# Tuning range of an electrostatic Fabry–Perot filter: limits and scaling

An electrostatic Fabry–Perot filter selects a wavelength by pulling one mirror toward another. The sweep ends when the mirror loses stability (pull-in) or when a neighbouring interference order enters the band (order overlap). We derive both bounds and then follow them as each parameter becomes small or large.

## Model and conventions

The basic result holds under three premises.

1. Two rigid, parallel mirrors of area $A$ enclose a gap whose refractive index and relative permittivity are 1. One mirror moves by $x$ on a linear spring of stiffness $k$, so the gap is $g=g_0-x$, with $x=0$ at zero voltage.
2. The mirrors are also the electrodes, with capacitance $\varepsilon_0A/g$ and no fringing field. An ideal source sets the voltage $V$, and the mirror follows it in static equilibrium.
3. Light arrives at normal incidence. The mirrors are identical and lossless, with a constant power reflectance $R$. Their reflection phases add to a fixed multiple of $2\pi$, which is left out of the order count.

The transmission at wavelength $\lambda$ is then the Airy function

$$T=\frac{1}{1+C\sin^2\pi N},\qquad N=\frac{2g}{\lambda},\qquad C=\frac{4R}{(1-R)^2}.$$

Peaks lie at integer $N$. The working order $m$ transmits $\lambda=2g/m$, and its rest wavelength is $\lambda_0=2g_0/m$.

Let a fixed prefilter pass the band $\lambda_0(1-r)\le\lambda\le\lambda_0$. We call the fractional range $r$ **unambiguous** if peak $m$ can be held stably anywhere in this band and no other peak lies in the band at any of these settings. The least upper bound of such ranges is $r_*$.

The worked example is a first-order filter with $\lambda_0$ = 1700 nm, so $g_0$ = 850 nm. We assume a stiffness of 1000 N/m and an area of 0.25 mm². All voltages quoted belong to this model device.

## Dimensional analysis

The peak position involves six quantities: $x$, $g_0$, $\lambda_0$, $k$, $V$ and the product $\varepsilon_0A$. They are built from three dimensions, namely length, force and voltage. By the Buckingham theorem they form three independent groups:

$$u=\frac{x}{g_0},\qquad m=\frac{2g_0}{\lambda_0},\qquad \beta=\frac{\varepsilon_0AV^2}{2kg_0^3}.$$

Stiffness and area appear in $\beta$ alone, and $\beta$ is swept during tuning. Hence $r_*$ is a function of $m$ alone. A softer spring or a larger electrode lowers the voltage scale and leaves the range unchanged. The tuning law is $\lambda=\lambda_0(1-u)$, so covering a range $r$ takes a travel $u=r$.

## The two bounds

### Pull-in

At fixed voltage the potential energy, including the work of the source, is $U=kx^2/2-\varepsilon_0AV^2/(2g)$, or

$$\frac{U}{kg_0^2}=\frac{u^2}{2}-\frac{\beta}{1-u}.$$

Setting the first derivative to zero gives the equilibrium. The second derivative, evaluated there, gives the effective stiffness:

$$\beta=u(1-u)^2,\qquad \frac{k_{\rm eff}}{k}=1-\frac{2\beta}{(1-u)^3}=\frac{1-3u}{1-u}.$$

Stability requires $u<1/3$. At $u=1/3$ the drive reaches $\beta=4/27$, which defines the pull-in voltage

$$V_{\rm PI}=\sqrt{\frac{8kg_0^3}{27\varepsilon_0A}}.$$

### Order overlap

Over all wavelengths in the band and all gaps in the sweep, $N$ covers the interval

$$m(1-r)\le N\le\frac{m}{1-r}.$$

The upper end belongs to the rest gap and the shortest wavelength. The lower end belongs to the smallest gap and the longest wavelength. No other integer may fall in this interval. Excluding $m+1$ gives $r<1/(m+1)$, and excluding $m-1$ gives the weaker condition $r<1/m$.

### Result

Both stability and freedom from overlap are required, so

$$\boxed{\,r_*=\min\left(\frac13,\ \frac{1}{m+1}\right)}$$

Pull-in limits order 1, the two bounds meet at order 2, and overlap limits every higher order. The inequalities are strict, so $r_*$ is approached but not attained.

The example tunes from 1700 nm down toward 1133 nm, a span of 567 nm, with $V_{\rm PI}$ = 9.07 V. Its second-order peak starts at 850 nm and moves to shorter wavelengths, away from the band.

## Small and large drive

Write $v=V/V_{\rm PI}$, so that $\beta=4v^2/27$. Substituting $u=\tfrac43\sin^2\theta$ into the equilibrium condition and using $\sin3\theta=3\sin\theta-4\sin^3\theta$ gives $v=\sin3\theta$. The stable branch is therefore

$$u_s(v)=\frac43\sin^2\left(\frac13\arcsin v\right),\qquad 0\le v<1.$$

**Small drive.** Iterating $u=\beta/(1-u)^2$ gives

$$u_s=\beta+2\beta^2+O(\beta^3).$$

The wavelength shift starts as $V^2$. The correction comes from the growth of the force as the gap closes.

**Near pull-in.** Put $u=1/3-\delta$ and $s^2=\tfrac{4}{27}(1-v^2)$ with $s>0$. The equilibrium condition becomes $\delta^2(1+\delta)=s^2$, so

$$u_s=\frac13-s+\frac{s^2}{2}+O(s^3).$$

A small voltage margin thus costs range in proportion to its square root.

**Crossover.** The errors of these two-term forms are equal in size at $v$ = 0.76, where each misplaces the example's peak by 12 nm.

Logarithmic differentiation of $\beta=u(1-u)^2$ gives the sensitivity to the drive,

$$\frac{d\lambda}{d\ln V}=-\lambda_0\,\frac{2u(1-u)}{1-3u},$$

which diverges at pull-in. For the example:

| $v$ | Voltage (V) | Peak (nm) | Slope magnitude (nm per 1% of $V$) |
|---|---|---|---|
| 0.5 | 4.53 | 1632 | 1.49 |
| 0.9 | 8.16 | 1399 | 10.6 |
| 0.99 | 8.98 | 1223 | 43.2 |

Stopping at $v$ = 0.99 gives up 16% of the full span. A drive ceiling $v_{\max}$ replaces $1/3$ by $u_s(v_{\max})$. Treating $m$ as continuous, the two bounds then cross at $m_c=1/u_s(v_{\max})-1$. An assumed ceiling of 0.95 leaves a span of 373 nm and moves the crossover to $m_c$ = 3.56.

## Low and high order

Hold $\lambda_0$, $k$ and $A$ fixed, so that $g_0=m\lambda_0/2$. Let $V_1$ be the first-order pull-in voltage, which scales as $\lambda_0^{3/2}(k/A)^{1/2}$.

For $m\le2$ the sweep ends at pull-in, at the voltage $V_{\rm end}=m^{3/2}V_1$. Order 2 therefore covers the same band as order 1 at $2^{3/2}$ times the voltage.

For $m\ge2$ the sweep ends at $u=1/(m+1)$, where $\beta=m^2/(m+1)^3$. The range, travel and voltage, with their large-$m$ forms, are

$$r_*=\frac{1}{m+1}\simeq\frac1m\left(1-\frac1m\right),$$

$$x_{\rm end}=\frac{\lambda_0}{2}\,\frac{m}{m+1}\simeq\frac{\lambda_0}{2}\left(1-\frac1m\right),$$

$$\frac{V_{\rm end}}{V_1}=\sqrt{\frac{27m^5}{4(m+1)^3}}\simeq\frac{3\sqrt3}{2}\,m\left(1-\frac{3}{2m}\right).$$

At high order the travel saturates at half a wavelength. The voltage grows linearly with $m$, while the range shrinks as $1/m$.

| $m$ | Rest gap (nm) | Span (nm) | $V_{\rm end}$ (V) | Limit |
|---|---|---|---|---|
| 1 | 850 | 567 | 9.07 | pull-in |
| 2 | 1700 | 567 | 25.6 | both |
| 3 | 2550 | 425 | 45.9 | overlap |
| 5 | 4250 | 283 | 89.6 | overlap |
| 10 | 8500 | 155 | 204 | overlap |

The next three sections each change one condition of the basic result.

## High and low reflectance

Peaks have a finite width. Require now that the wing of each neighbouring peak fall to a transmission $\tau$ before it enters the band. By the Airy function, $N$ must stay a distance $b$ from $m\pm1$, where

$$b=\frac{\arcsin a}{\pi},\qquad a=\frac{1-R}{2\sqrt R}\sqrt{\frac1\tau-1}.$$

The conditions become $m/(1-r)\le m+1-b$ and $m(1-r)\ge m-1+b$. The first is the stricter, and gives the overlap bound

$$r_o=\frac{1-b}{m+1-b}.$$

**High reflectance.** As $R\to1$ at fixed $\tau$, we have $b\simeq a/\pi$ and

$$r_o\simeq\frac1{m+1}-\frac{mb}{(m+1)^2}.$$

The lost range is proportional to $1-R$ in leading order.

**Low reflectance.** A solution for $b$ requires $a\le1$, or $R\ge R_{\min}=(1-\sqrt\tau)/(1+\sqrt\tau)$. Below this value even the transmission minimum exceeds $\tau$. As $a\to1$, we have $b\simeq\tfrac12-\sqrt{2(1-a)}/\pi$ and

$$r_o\simeq\frac1{2m+1}+\frac{4m}{(2m+1)^2}\left(\frac12-b\right).$$

**Crossover.** Setting $r_o=1/3$ gives $m_c=2(1-b)$. For $0<b<1/2$, order 1 remains limited by pull-in and order 2 becomes limited by overlap.

With assumed values $R$ = 0.95 and $\tau$ = 0.01, we find $R_{\min}$ = 0.818 and $b$ = 0.0821. The first-order span is unchanged, and the second-order span falls to 535 nm.

## Small and large mirror phase dispersion

Let the mirrors add a round-trip phase $4\pi L(1/\lambda-1/\lambda_0)$, where the constant $L\ge0$ is the sum of their penetration lengths. This introduces the group $p=2L/\lambda_0$, and

$$N=\frac{2(g+L)}{\lambda}-p.$$

Setting $N=m$ gives $\lambda/\lambda_0=1-um/(m+p)$, so a given travel tunes less. The overlap argument carries over with $m$ replaced by $m+p$:

$$r_*=\min\left(\frac{m}{3(m+p)},\ \frac1{m+p+1}\right).$$

**Small $p$.** The pull-in bound is $\tfrac13(1-p/m)$ and the overlap bound is $1/(m+1)-p/(m+1)^2$, both to first order.

**Large $p$.** The bounds tend to $(m/3p)(1-m/p)$ and $(1/p)[1-(m+1)/p]$. Both fall as $1/p$.

**Crossover.** The bounds are equal when $m^2+(p-2)m-3p=0$, so

$$m_c=\frac{2-p+\sqrt{p^2+8p+4}}{2}.$$

This behaves as $2+p/2$ for small $p$ and as $3-3/p$ for large $p$. The quadratic equals $-p$ at $m=2$ and 3 at $m=3$, which places $m_c$ between 2 and 3 for every $p>0$.

For $p>0$ the pull-in bound rises with $m$ and the overlap bound falls, so the widest range belongs to order 2 or 3. Comparing $2/(6+3p)$ with $1/(4+p)$ selects order 2 for $p<2$ and order 3 for $p>2$.

An assumed $L$ = 400 nm gives $p$ = 0.471. The model's spans for orders 1, 2 and 3 are then 385, 459 and 380 nm.

## Small and large actuation gap

Give the electrodes their own rest gap $\gamma g_0$, which closes by the same displacement $x$. The equilibrium becomes $\beta=u(\gamma-u)^2$. Substituting $u=\gamma w$ restores the original equation for $w$, with drive $\beta/\gamma^3$. Pull-in therefore occurs at $u=\gamma/3$, its voltage is multiplied by $\gamma^{3/2}$, and

$$r_*=\min\left(\frac\gamma3,\ \frac1{m+1}\right).$$

The crossover lies at $\gamma_c=3/(m+1)$, which is $3/2$ for order 1. Below it, the first-order range is $\gamma/3$ and $V_{\rm end}=\gamma^{3/2}V_1$. Above it, the range stays at $1/2$ and

$$V_{\rm end}=\sqrt{\frac{27}{8}}\left(\gamma-\frac12\right)V_1.$$

Widening the electrode gap beyond the crossover raises the voltage and adds no range. In the example the crossover is an electrode gap of 1275 nm, which gives a span of 850 nm at 16.7 V.

## The combined bound

With $v$ measured against the pull-in voltage of the actual electrodes, the available travel is $u=\gamma u_s(v_{\max})$. The phase term multiplies the resulting tuning by $m/(m+p)$ and replaces $m$ by $m+p$ in $r_o$. Together,

$$r_*=\min\left(\frac{\gamma m\,u_s(v_{\max})}{m+p},\ \frac{1-b}{m+p+1-b}\right).$$

This reduces to $\min(1/3,\,1/(m+1))$ for $\gamma=1$, $p=0$, $b\to0$ and $v_{\max}\to1$. For a shared gap ($\gamma=1$) and the assumed $v_{\max}$, $R$, $\tau$ and $L$ above, the two terms allow these spans:

| $m$ | Travel bound (nm) | Overlap bound (nm) |
|---|---|---|
| 1 | 254 | 653 |
| 2 | 302 | 460 |
| 3 | 322 | 356 |
| 4 | 334 | 290 |

Travel limits orders 1 to 3 of this model and overlap limits order 4 and above, so order 3 has the widest span. The first-order filter tunes from 1700 nm to 1446 nm, which is 45% of the 567 nm allowed by the basic result.

How far does each order fall short of the basic result? The plot compares the basic span with the two combined bounds, the lower of which sets the span, treating $m$ as continuous with $\lambda_0$ = 1700 nm, $\gamma=1$, $v_{\max}$ = 0.95, $R$ = 0.95, $\tau$ = 0.01 and $L$ = 400 nm. The loss is greatest at low order, where the basic plateau up to $m=2$ gives way to a rising travel bound that meets the overlap bound at $m$ = 3.4; beyond this point the span falls with order and stays a little below the basic result.

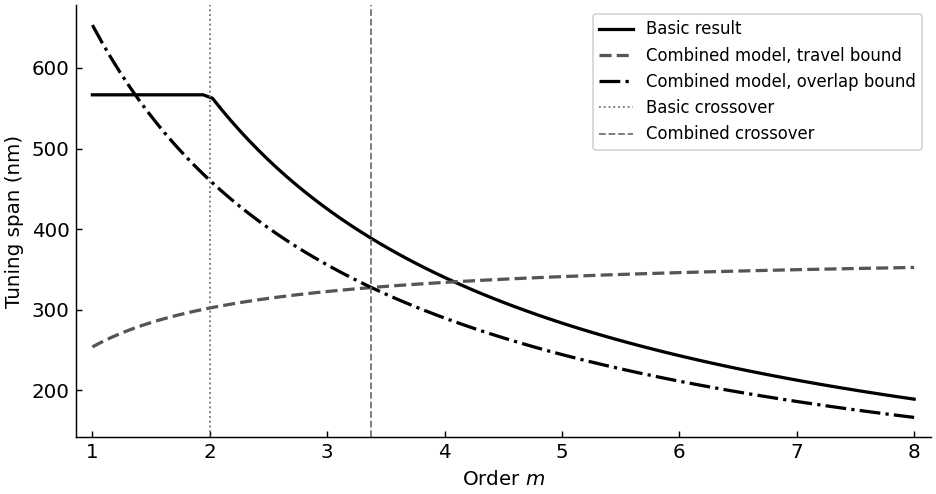

